\textbf{Question.} My 50 mm SiC wafer has slid against one side of its pocket, leaving a gap $2c=$ 0.3 mm on the opposite side. The retaining ring is flush with the wafer, and its face is $w=$ 0.3 mm wide. Treat wafer and ring as rigid, level and frictionless, and the pad as an elastic half-space. At the widest gap, how strong is the wafer's edge singularity compared with that of the same wafer without a ring, at the same mean wafer pressure $p_0$?

\textbf{Answer.} Let $d$ be the distance inward from the wafer edge, $R$ the wafer radius, and $k=\lim_{d\to0}p\sqrt d$ the strength of the singularity.

\textbf{Wrong attempt (it treats the ring as wide).} With $x$ measured from mid-gap, take
\begin{equation}
p=\frac{p_0|x|}{\sqrt{x^2-c^2}},\qquad |x|>c. \label{wide}
\end{equation}
The excess line load at the wafer edge is $\int_c^\infty(p-p_0)\,dx=p_0c$. Setting $x=c+d$ gives $k=p_0\sqrt{c/2}$. Without a ring, $p=\tfrac12p_0/\sqrt{1-r^2/R^2}$ gives $k_0=p_0\sqrt{R/8}$. Hence
\begin{equation}
k/k_0=2\sqrt{c/R}= 0.155. \quad\text{(wrong here)} \label{bad}
\end{equation}

\textbf{Symptom.} Equation \eqref{bad} does not contain $w$. Shrink the ring to nothing and the ratio must become 1, but \eqref{bad} does not change.

\textbf{Faulty line.} It is \eqref{wide}. It puts pressure on the pad at every $x<-c$, although the pad is free beyond $x=-c-w$. The formula belongs to a ring much wider than $c$, with the pressure levelling off to $p_0$ on both sides.

\textbf{Mended derivation.} Let $g$ be the local gap and $h=g+w\ll R$. In the plane problem, $p$ is the real part of a function $F$ analytic in the upper half-plane of $z$, evaluated at $z=d$, and the surface slope is proportional to its imaginary part. Zero slope under wafer and ring, and zero pressure elsewhere, are met by
\begin{equation}
F=\frac{A(z+s)}{\sqrt{z(z+g)(z+h)}}.
\end{equation}
Flush faces require zero net height change across the gap:
\begin{equation}
\int_0^g\frac{(s-t)\,dt}{\sqrt{t(g-t)(h-t)}}=0
\;\Rightarrow\; s=h\left[1-\frac{E(m)}{K(m)}\right],\quad m=\frac gh,
\end{equation}
where $K(m)=\int_0^{\pi/2}(1-m\sin^2\phi)^{-1/2}d\phi$ and $E(m)=\int_0^{\pi/2}(1-m\sin^2\phi)^{1/2}d\phi$. At the wafer edge $k=As/\sqrt{gh}$.

The mean pressure fixes $A$. Far from the gap on the scale of $h$, wafer and ring act as one disc with $p\to A/\sqrt d$ near its rim and total load $2\pi R\sqrt{2R}\,A$. Integrating $p$ over the ring face gives its load per unit length, $\pi A\sqrt h/K(m)$. Subtracting this around the rim leaves the wafer load $\pi R^2p_0$, so
\begin{equation}
A=\frac{k_0}{1-f},\qquad
f=\frac1{\sqrt{2R}}\int_0^\pi\frac{\sqrt{h}}{K(m)}\,d\theta,
\end{equation}
with $g=c(1+\cos\theta)$ and $\theta$ measured from the widest gap. There, $g=2c$ and
\begin{equation}
\frac{k}{k_0}=\frac{1-E(m)/K(m)}{\sqrt m\,(1-f)}. \label{good}
\end{equation}
This keeps corrections of relative order $\sqrt{h/R}$. As $w\to0$, $m\to1$, $K\to\infty$ and $f\to0$, so the ratio tends to 1, as it must.

Equation \eqref{good} is compared with the wide-ring result \eqref{bad} as the ring width $w$ varies, with the wafer diameter held at 50 mm and the widest gap at 0.3 mm. The mended ratio climbs slowly towards 1 as the ring narrows, while the wide-ring value stays constant and lies below it over the whole range shown.

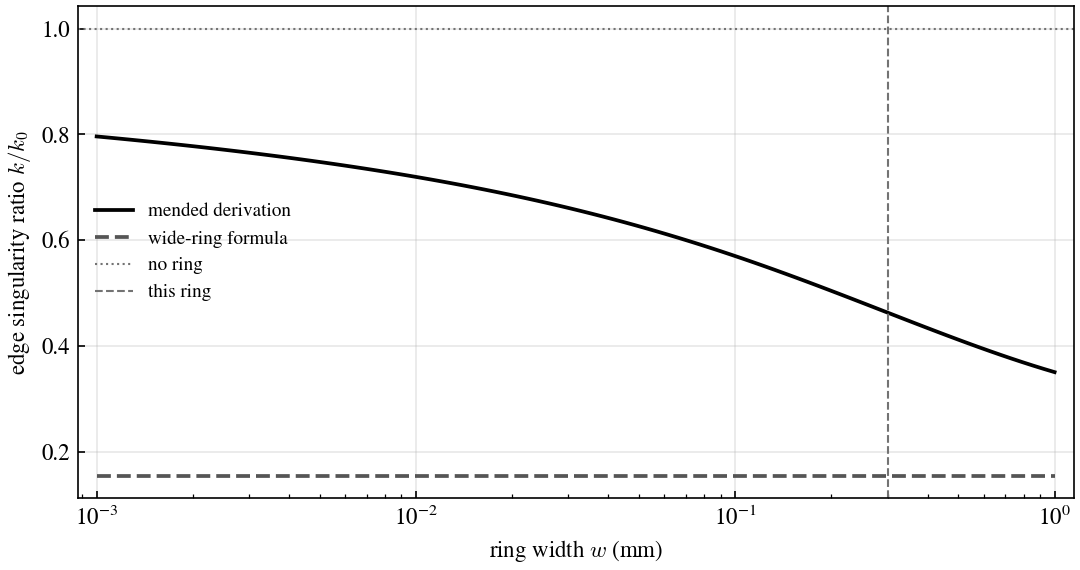

\textbf{Size of the error.} Here $m=$ 0.500 and the ring takes a fraction $f=$ 0.171 of the total load. Equation \eqref{good} gives $k/k_0=$ 0.463, against 0.155 from the attempt. The wide-ring formula therefore understates the edge singularity by a factor of 2.99.